A transistor channel is to be cut from an armchair graphene nanoribbon, with a gap of at least 0.68 eV and the lightest possible electrons. Nearest-neighbour tight binding, with the hopping along the edge bonds raised by 12 %, gives the gaps in (a). The ribbons that clear the dashed line reappear in (b), where their band curvature holds the mass.

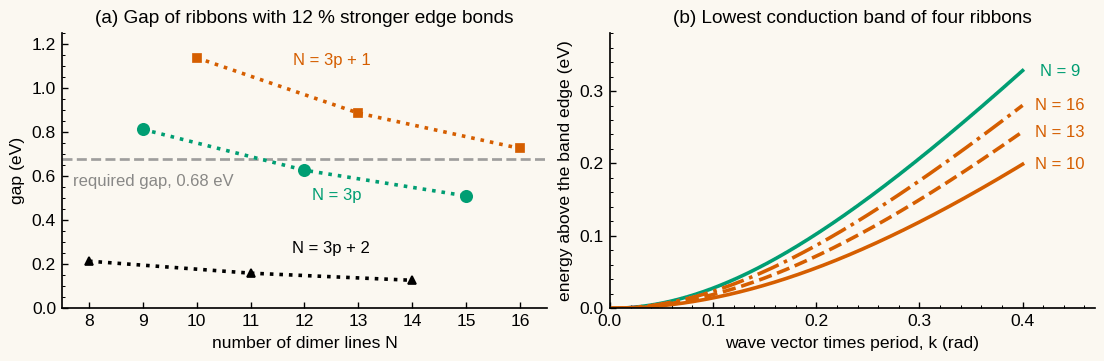

By $k = 0.2$ the bands are already leaving the parabola, so I use the two-band form

$$E\left(1+\frac{E}{E_g}\right)=\frac{\hbar^2k^2}{2mL^2},$$

with $E$ the energy above the band edge, $E_g$ the gap, $m$ the band-edge mass and $L = 4.26$ Å the period. In units of the free-electron mass $m_0$,

$$\frac{m}{m_0}=\frac{0.210\ \text{eV}\times k^2}{E\,(1+E/E_g)}.$$

**N = 9.** At $k = 0.2$ the teal curve stands at $0.102 \pm 0.003$ eV, and (a) gives $E_g = 0.81 \pm 0.02$ eV. Hence

$$\frac{m}{m_0}=\frac{0.0084}{0.102\times1.126}=0.073\pm0.003.$$

The error comes almost wholly from reading $E$.

**N = 16.** The dash-dotted curve at the same $k$, with its own gap from (a), gives $0.086 \pm 0.003$. The difference exceeds the reading error.

**Choice: N = 9.** It has the lighter electrons and also the wider margin above the required gap. A Dirac mass $E_g/2v^2$ with one common velocity $v$ would have ranked the two the other way round. The lowest modes of the $3p$ and $3p+1$ families lie on opposite sides of the Dirac point, where the velocity along the ribbon differs, and here that outweighs the difference in gap.

The width tolerance is lopsided. One dimer line too many keeps the gap but, from the solid orange curve, roughly doubles the mass; one too few drops the ribbon far below the line.

The 0.68 eV must be meant as a one-electron gap: self-energy and exciton terms, large in ribbons this narrow, are left out. A threshold set on a measured gap would have to be converted before choosing N.

Run time: a run of the calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
